\section*{Fields of an easy-axis antiferromagnet from its resonance}

\textbf{Problem.} A model antiferromagnet with two equal sublattices is held at 4 K and driven by a tunable millimetre-wave source. The data are made for this exercise and rounded.
\begin{itemize}
\item Field $B_0=1$ T along the easy axis: resonances at $f_+=288.4$ GHz and $f_-=232.3$ GHz, each with standard error $u_f=0.1$ GHz.
\item Field $B_t=5$ T perpendicular to the axis: net moment divided by its saturation value, $s=0.0472$, with standard error $u_s=0.0002$.
\end{itemize}
Errors are independent; the applied fields are taken as error-free. Find $\gamma$, the exchange field $B_E$ and the anisotropy field $B_A$.

\textbf{Model.} Premises: uniform unit vectors $\mathbf m_{1,2}$ of fixed length, no damping, no demagnetizing field. The energy density divided by the sublattice magnetization is
\begin{equation}
\varepsilon=B_E\,\mathbf m_1\!\cdot\!\mathbf m_2-\tfrac12B_A(m_{1z}^2+m_{2z}^2)-\mathbf B\cdot(\mathbf m_1+\mathbf m_2).
\end{equation}
Motion: $\dot{\mathbf m}_i=-\gamma\,\mathbf m_i\times\mathbf B_i$, with $\mathbf B_i=-\partial\varepsilon/\partial\mathbf m_i$ and $\gamma>0$.

\textbf{Modes.} Take $\mathbf B=B\hat{\mathbf z}$ and linearize about $m_{1z}=1$, $m_{2z}=-1$. With $a_i=m_{ix}+im_{iy}\propto e^{i\Omega t}$,
\begin{equation}
\frac{\Omega}{\gamma}\begin{pmatrix}a_1\\a_2\end{pmatrix}=
\begin{pmatrix}B+B_A+B_E&B_E\\-B_E&B-B_A-B_E\end{pmatrix}
\begin{pmatrix}a_1\\a_2\end{pmatrix}.
\end{equation}
The determinant gives $(\Omega/\gamma-B)^2=(B_A+B_E)^2-B_E^2$. Below spin flop the positive frequencies $\omega=|\Omega|$ are
\begin{equation}
\omega_\pm=\gamma(B_c\pm B),\qquad B_c=\sqrt{B_A(2B_E+B_A)}.
\end{equation}

\textbf{Canting.} The resonances fix $\gamma$ and $B_c$, but not $B_E$ and $B_A$ separately. In the perpendicular field both sublattices cant symmetrically, each with component $s$ along $\mathbf B$:
\begin{equation}
\varepsilon=(2B_E+B_A)s^2-2B_ts-B_E-B_A .
\end{equation}
The minimum gives $K\equiv2B_E+B_A=B_t/s$.

\textbf{Inversion.} With $\omega_\pm=2\pi f_\pm$,
\begin{equation}
\frac{\gamma}{2\pi}=\frac{f_+-f_-}{2B_0},\quad
B_c=B_0\frac{f_++f_-}{f_+-f_-},\quad
B_A=\frac{B_c^2}{K},\quad
B_E=\frac{K-B_A}{2}.
\end{equation}
Hence $B_c=9.28$ T and $K=105.9$ T.

\textbf{Errors, to first order.} Differentiate $B_c$ with respect to $f_\pm$ and add in quadrature:
\begin{equation}
r_c\equiv\frac{u(B_c)}{B_c}=\frac{2u_f\sqrt{f_+^2+f_-^2}}{f_+^2-f_-^2},\qquad r_s\equiv\frac{u_s}{s}.
\end{equation}
Since $\delta K/K=-\delta s/s$,
\begin{align}
\frac{\delta B_A}{B_A}&=2\frac{\delta B_c}{B_c}+\frac{\delta s}{s},\\
\delta B_E&=-(B_E+B_A)\frac{\delta s}{s}-B_A\frac{\delta B_c}{B_c}.
\end{align}
Frequency and canting errors are independent, so
\begin{align}
u(B_A)&=B_A\sqrt{4r_c^2+r_s^2},\\
u(B_E)&=\sqrt{(B_E+B_A)^2r_s^2+B_A^2r_c^2},\\
u(\gamma/2\pi)&=u_f/(\sqrt2\,B_0).
\end{align}

\textbf{Result.}
\begin{align}
\gamma/2\pi&=(28.05\pm0.07)\ \mathrm{GHz/T},\\
B_E&=(52.6\pm0.2)\ \mathrm{T},\\
B_A&=(0.813\pm0.005)\ \mathrm{T}.
\end{align}
The canting error dominates $u(B_E)$; the frequency term is the larger one in $u(B_A)$.

\textbf{Consistency.} In the flopped state both sublattices have the same component $c$ along the easy axis, and
\begin{equation}
\varepsilon=(2B_E-B_A)c^2-2Bc-B_E.
\end{equation}
For $B_A<B_E$, as here, its minimum equals the collinear energy $-B_E-B_A$ at $B_{sf}=\sqrt{B_A(2B_E-B_A)}=9.21$ T. This exceeds $B_0$, so the collinear modes apply.

How do the two resonances move as the field along the easy axis approaches spin flop? The plot shows $\omega_\pm/2\pi$ up to just below $B_{sf}$, with $\gamma/2\pi=28.05$ GHz/T and $B_c=9.28$ T held fixed, and the two measured frequencies that determine these values. The branches start together at zero field and separate linearly, the lower one falling almost to zero at the end of the range.

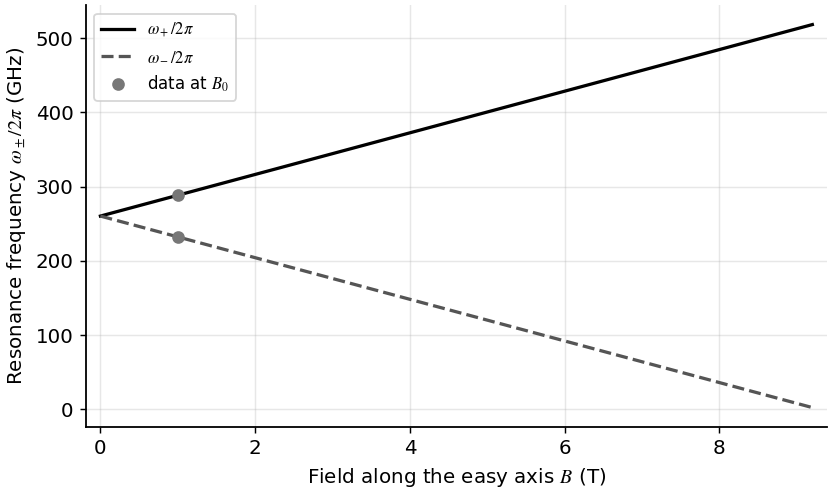

